# Counting the parameters of uncontracted and contracted MRCISD

## 1. Premises and notation

A multireference configuration interaction function with single and double excitations (MRCISD) is a linear combination of many-electron functions. The question is how many linear coefficients it has, and how two kinds of contraction change that number. The premises are these.

- The spatial orbitals are real and orthonormal. Frozen core orbitals stay doubly occupied and enter no count.
- $N$ correlated electrons, $N$ even, are described with $n$ internal and $v$ external orbitals, where $2\le N\le 2n$. Labels $i,j$ are internal and $a,b$ external. Labels $\sigma,\tau$ denote spin, $\alpha$ or $\beta$.
- The reference space is spanned by $N_{\rm ref}$ singlet configuration state functions (CSFs) $|R\rangle$ in which all external orbitals are empty.
- The state is a singlet. Spatial symmetry is not used to reduce any count.
- The common normalisation factor is counted as a coefficient.

The spin-free excitation operator is

$$E_{ai}=\sum_\sigma a^\dagger_{a\sigma}a_{i\sigma}.$$

It commutes with the total spin, so it turns singlets into singlets. The doubly external part of the MRCISD space is defined as the span of all $E_{ai}E_{bj}|R\rangle$.

## 2. How many double excitation operators are there?

**Predict.** There are $nv$ single excitations $E_{ai}$. Does the number of products $E_{ai}E_{bj}$ equal $(nv)^2$?

It is smaller when $nv>1$. External creators and internal annihilators all anticommute with one another, because no index is shared. Moving one pair past another costs an even number of sign changes, so

$$E_{ai}E_{bj}=E_{bj}E_{ai}.$$

A product is therefore labelled by an unordered pair of composite indices $(ai)$ and $(bj)$, with repetition allowed. The number of labels is

$$M=\frac{nv(nv+1)}{2}. \tag{1}$$

Now separate the products by their behaviour under exchange:

$$Q^{\pm}_{ij,ab}=E_{ai}E_{bj}\pm E_{aj}E_{bi}. \tag{2}$$

Exchanging $i$ and $j$ multiplies $Q^\pm$ by $\pm1$. Exchanging $a$ and $b$ does the same, by the commutation just shown.

**Predict.** Which index ranges label the distinct operators of each sign?

For the plus sign they are $i\le j$, $a\le b$. For the minus sign they are $i<j$, $a<b$, since equal indices give zero. The two numbers are

$$M_+=\frac{n(n+1)}{2}\,\frac{v(v+1)}{2},\qquad M_-=\frac{n(n-1)}{2}\,\frac{v(v-1)}{2}. \tag{3}$$

Their sum is

$$M_++M_-=\frac{nv}{4}\big[(n+1)(v+1)+(n-1)(v-1)\big]=\frac{nv}{4}(2nv+2)=M,$$

so the separation has neither lost nor added an operator.

## 3. Why the signs mean singlet and triplet pairs

Normal ordering gives $E_{ai}E_{bj}=\sum_{\sigma\tau}a^\dagger_{a\sigma}a^\dagger_{b\tau}a_{j\tau}a_{i\sigma}$. Inserting this in (2) yields

$$Q^\pm_{ij,ab}=\sum_{\sigma\tau}a^\dagger_{a\sigma}a^\dagger_{b\tau}\,B^\pm_{\sigma\tau},\qquad B^\pm_{\sigma\tau}=a_{j\tau}a_{i\sigma}\pm a_{i\tau}a_{j\sigma}. \tag{4}$$

**Predict.** What happens to $B^\pm_{\sigma\tau}$ when the two spin labels are exchanged?

Anticommutation gives

$$B^\pm_{\tau\sigma}=a_{j\sigma}a_{i\tau}\pm a_{i\sigma}a_{j\tau}=-a_{i\tau}a_{j\sigma}\mp a_{j\tau}a_{i\sigma}=\mp B^\pm_{\sigma\tau}.$$

For the plus sign the spin part is antisymmetric. The external pair is then created by $a^\dagger_{a\alpha}a^\dagger_{b\beta}-a^\dagger_{a\beta}a^\dagger_{b\alpha}$, a singlet pair. For the minus sign the spin part is symmetric and the pair is a triplet. Thus $M_+$ counts singlet-pair operators and $M_-$ triplet-pair operators.

## 4. The uncontracted space: an upper bound

In the uncontracted method every independent function of the doubly external space has its own coefficient. Let $D_{\rm u}$ be their number. The $M$ operators act on $N_{\rm ref}$ functions, so the spanning set has $N_{\rm ref}M$ members and

$$D_{\rm u}\le N_{\rm ref}\,\frac{nv(nv+1)}{2}\le N_{\rm ref}\,n^2v^2. \tag{5}$$

The last step uses $nv\ge1$.

**Predict.** Can two different references generate the same doubly external function?

They can. Removing an electron pair from orbital 1 of one reference and from orbital 2 of another may leave the same internal occupation. Equation (5) is therefore a bound, and a count of the distinct functions needs more information about the reference space.

## 5. The uncontracted space of a complete active space

From here on, let the reference be a complete active space (CAS) containing every singlet CSF of $N$ electrons in the $n$ internal orbitals. The claim is that its doubly external space contains every singlet with $N-2$ internal and two external electrons.

To prove it, consider

$$K=\sum_{ia}E_{ai}E_{ia}=\sum_{ia}E_{ia}^\dagger E_{ia}.$$

Its expectation value in a state $X$ is $\sum_{ia}\lVert E_{ia}X\rVert^2$. Written out, with $\sum_i a_{i\sigma}a^\dagger_{i\tau}=n\,\delta_{\sigma\tau}-\sum_i a^\dagger_{i\tau}a_{i\sigma}$, it becomes

$$K=n\hat N_e-\sum_{\sigma\tau}\Big(\sum_a a^\dagger_{a\sigma}a_{a\tau}\Big)\Big(\sum_i a^\dagger_{i\tau}a_{i\sigma}\Big)
=n\hat N_e-\tfrac12\hat N_e\hat N_i-2\,\mathbf S_e\cdot\mathbf S_i. \tag{6}$$

Here $\hat N_e,\mathbf S_e$ are the number and spin of the external electrons, $\hat N_i,\mathbf S_i$ those of the internal ones, and spins are in units of $\hbar$. The last equality collects the diagonal spin terms into $\frac12\hat N_e\hat N_i+2S_{e,z}S_{i,z}$ and the off-diagonal ones into $S_{e,+}S_{i,-}+S_{e,-}S_{i,+}$.

**Predict.** In a total singlet, what is $\mathbf S_e\cdot\mathbf S_i$?

Both parts must have the same spin $s$. From $(\mathbf S_e+\mathbf S_i)^2=0$ follows $\mathbf S_e\cdot\mathbf S_i=-s(s+1)$. With $k$ external electrons the eigenvalues of $K$ are

$$\kappa=\frac{k(2n-N+k)}{2}+2s(s+1). \tag{7}$$

They are positive for $k\ge1$, because $N\le2n$. So for any nonzero singlet $X$ with $k\ge1$ external electrons, at least one $E_{ia}X$ is nonzero.

Start with $k=2$. Some $E_{ia}X$ is nonzero and has one external electron. Apply the argument again: some $Y=E_{jb}E_{ia}X$ is nonzero and has none. This $Y$ is a singlet of $N$ internal electrons, so it lies in the CAS and overlaps with some $|R\rangle$. Hence

$$\langle R|E_{jb}E_{ia}|X\rangle=\langle E_{ai}E_{bj}R|X\rangle\ne0.$$

No nonzero $X$ is orthogonal to the doubly external space, which proves the claim. The case $k=1$ shows in the same way that the functions $E_{ai}|R\rangle$ span all singlets with one external electron.

## 6. Counting the CSFs

Let $W_S(m)$ be the number of spin-$S$ multiplets of $m$ electrons in the $n$ internal orbitals. A multiplet of spin $S'$ contributes one state to each spin projection from $-S'$ to $S'$.

**Predict.** How can determinants, which are easy to count, deliver $W_S(m)$?

Determinants with projection $S$ count all multiplets of spin $S$ or more. Those with projection $S+1$ count all of spin $S+1$ or more. The difference is

$$W_S(m)=\binom{n}{\frac m2+S}\binom{n}{\frac m2-S}-\binom{n}{\frac m2+S+1}\binom{n}{\frac m2-S-1}, \tag{8}$$

where a binomial coefficient with lower entry below 0 or above $n$ is zero. In particular $N_{\rm ref}=W_0(N)$.

The same rule for two electrons in $v$ external orbitals gives $v(v+1)/2$ singlets and $v(v-1)/2$ triplets. An internal and an external multiplet of equal spin couple to one singlet; unequal spins give none. Therefore

$$D_{\rm u}=W_0(N-2)\frac{v(v+1)}{2}+W_1(N-2)\frac{v(v-1)}{2}. \tag{9}$$

**Check a case you know.** Put $N=2n$. The CAS is then one closed-shell determinant. Equation (8) gives $W_0(2n-2)=n^2-\frac{n(n-1)}2=\frac{n(n+1)}2$ and $W_1(2n-2)=\frac{n(n-1)}2$. Equation (9) becomes $M_++M_-=M$, and the first bound in (5) is attained with $N_{\rm ref}=1$.

## 7. Internal contraction

First fix a reference function

$$|0\rangle=\sum_R c_R|R\rangle.$$

Internal contraction applies each operator to this whole sum. The doubly external part of the wavefunction is

$$\sum_{i\le j,\,a\le b}t^{+}_{ij,ab}\,Q^+_{ij,ab}|0\rangle+\sum_{i<j,\,a<b}t^{-}_{ij,ab}\,Q^-_{ij,ab}|0\rangle. \tag{10}$$

**Predict.** On which of $N_{\rm ref}$, $n$ and $v$ does the number of amplitudes $t$ depend?

It depends on $n$ and $v$. The coefficients $c_R$ are inside $|0\rangle$ and multiply no separate amplitude. Thus the number $D_{\rm ic}$ of independent parameters obeys

$$D_{\rm ic}\le\frac{n(n+1)v(v+1)}4+\frac{n(n-1)v(v-1)}4=\frac{nv(nv+1)}2. \tag{11}$$

The bound does not contain $N_{\rm ref}$, and its derivation did not use completeness of the reference space.

Why "at most"? By (4), $Q^\pm|0\rangle$ is an external pair coupled to an internal function made by $B^\pm$ from $|0\rangle$. Let $r_+$ and $r_-$ be the numbers of linearly independent internal singlets and triplets made in this way. Different external pairs are orthogonal, so

$$D_{\rm ic}=r_+\frac{v(v+1)}2+r_-\frac{v(v-1)}2,\qquad r_\pm\le\frac{n(n\pm1)}2. \tag{12}$$

For $N=2$ no internal electrons remain after the excitation. Then $r_+=1$ and $r_-=0$, so for $n>1$ the count lies below the bound. Equality in (11) requires all internal pair functions to be linearly independent.

## 8. External contraction

The opposite choice keeps the internal functions separate and sums over the external pairs. For an internal CSF $I$ of $N-2$ electrons with spin 0 or 1, write $|I;ab\rangle$ for its singlet coupling with the external pair of the same spin. Define

$$|\Phi_I\rangle=\sum_{ab}u^I_{ab}\,|I;ab\rangle, \tag{13}$$

where the sum runs over $a\le b$ for spin 0 and $a<b$ for spin 1. The numbers $u^I_{ab}$ are fixed before the CI problem is solved, for example by first-order perturbation theory. "Internal configuration" here means an internal CSF, including its spin coupling.

**Predict.** How many coefficients remain, and what has happened to $v$?

Each $|\Phi_I\rangle$ has one coefficient. Functions with different $I$ are orthogonal, so they are independent if none vanishes. With that premise

$$D_{\rm ec}=W_0(N-2)+W_1(N-2). \tag{14}$$

The external dimension has disappeared, while the dependence on the internal CSF space remains.

Equations (9), (11) and (14) also give the reduction by internal contraction for a large external space. If the bound (11) is attained, then at fixed $n$ and $N$

$$\lim_{v\to\infty}\frac{D_{\rm u}}{D_{\rm ic}}=\frac{W_0(N-2)+W_1(N-2)}{n^2}=\frac{D_{\rm ec}}{n^2}. \tag{15}$$

## 9. The complete coefficient vector

Functions with no or one external electron complete the MRCISD space. There are $N_{\rm ref}$ of the first kind. For the second, an internal doublet of $N-1$ electrons couples with one external electron, which gives $D_1=W_{1/2}(N-1)\,v$ functions.

Two conventions fix the totals. Internal contraction is applied to the doubly external part alone. External contraction is applied to both the singly and the doubly external parts, and leaves $W_{1/2}(N-1)$ singly external coefficients. In both schemes the $N_{\rm ref}$ reference coefficients stay free.

## 10. Numerical illustration: H₂O, CAS(8,6), cc-pVDZ

The cc-pVDZ basis has three s, two p and one d shell on oxygen, and two s and one p shell on each hydrogen. With five components per d shell this makes 14 functions on oxygen and 5 on each hydrogen, or 24 in all, taken as linearly independent. One core orbital is frozen with two of the ten electrons. The other eight electrons occupy the six active orbitals, so $N=8$, $n=6$ and $v=$ 17.

**Predict.** Use (8) to find the four internal CSF numbers before reading on.

They are

- $N_{\rm ref}=W_0(8)=$ 105,
- $W_{1/2}(7)=$ 210,
- $W_0(6)=$ 175,
- $W_1(6)=$ 189.

There are 153 external singlet pairs and 136 external triplet pairs. Equations (9), (11) and (14) now give the doubly external row of the table. The internally contracted entries in that row and in the total are upper bounds.

| Number of coefficients | Uncontracted | Internally contracted | Externally contracted |
|---|---:|---:|---:|
| No external electron | 105 | 105 | 105 |
| One external electron | 3570 | 3570 | 210 |
| Two external electrons | 52479 | 5253 | 364 |
| Total | 56154 | 8928 | 679 |

The internally contracted bound consists of 3213 singlet-pair and 2040 triplet-pair parameters.

A direct determinant count checks the uncontracted entry. With two external electrons, $p$ of them with spin $\alpha$, the number of determinants of total projection $m_S$ is

$$\Delta_{m_S}=\sum_{p=0}^{2}\binom vp\binom v{2-p}\binom n{\frac N2+m_S-p}\binom n{\frac N2-m_S-2+p}.$$

The difference $\Delta_0-\Delta_1=$ 176800 − 124321 = 52479 is the number of singlets, in agreement with (9).

The first bound in (5) is 551565. The linearly independent functions number less than a tenth of this. If the bound (11) is attained, internal contraction reduces the doubly external coefficients by a factor of 9.99; the limit (15) for the same active space is 10.1. External contraction reduces them by a factor of 144.

The number of doubly external coefficients is plotted on logarithmic axes against the number $v$ of external orbitals, with $n=$ 6 and $N=$ 8 held fixed; the vertical line marks the cc-pVDZ value $v=$ 17. The uncontracted count and the internally contracted bound become nearly parallel as $v$ grows, so their ratio settles to a constant. The externally contracted count stays level: it lies above the internally contracted bound for the smallest external spaces and below it for larger ones.

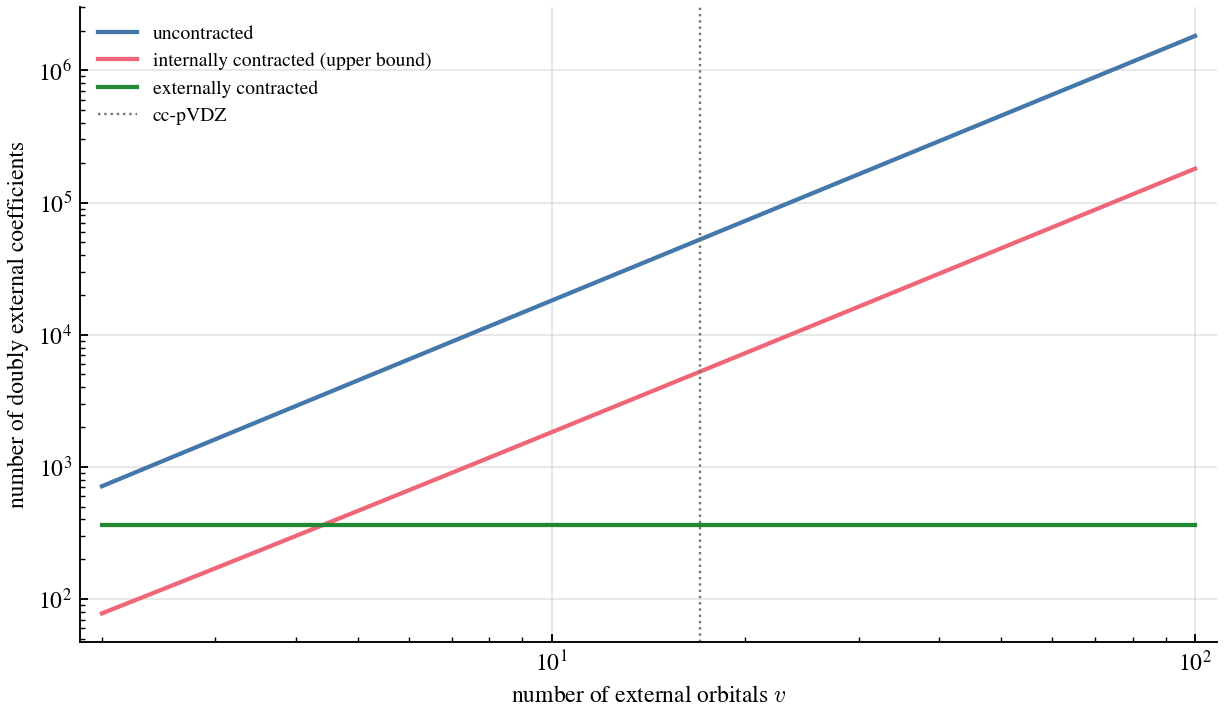

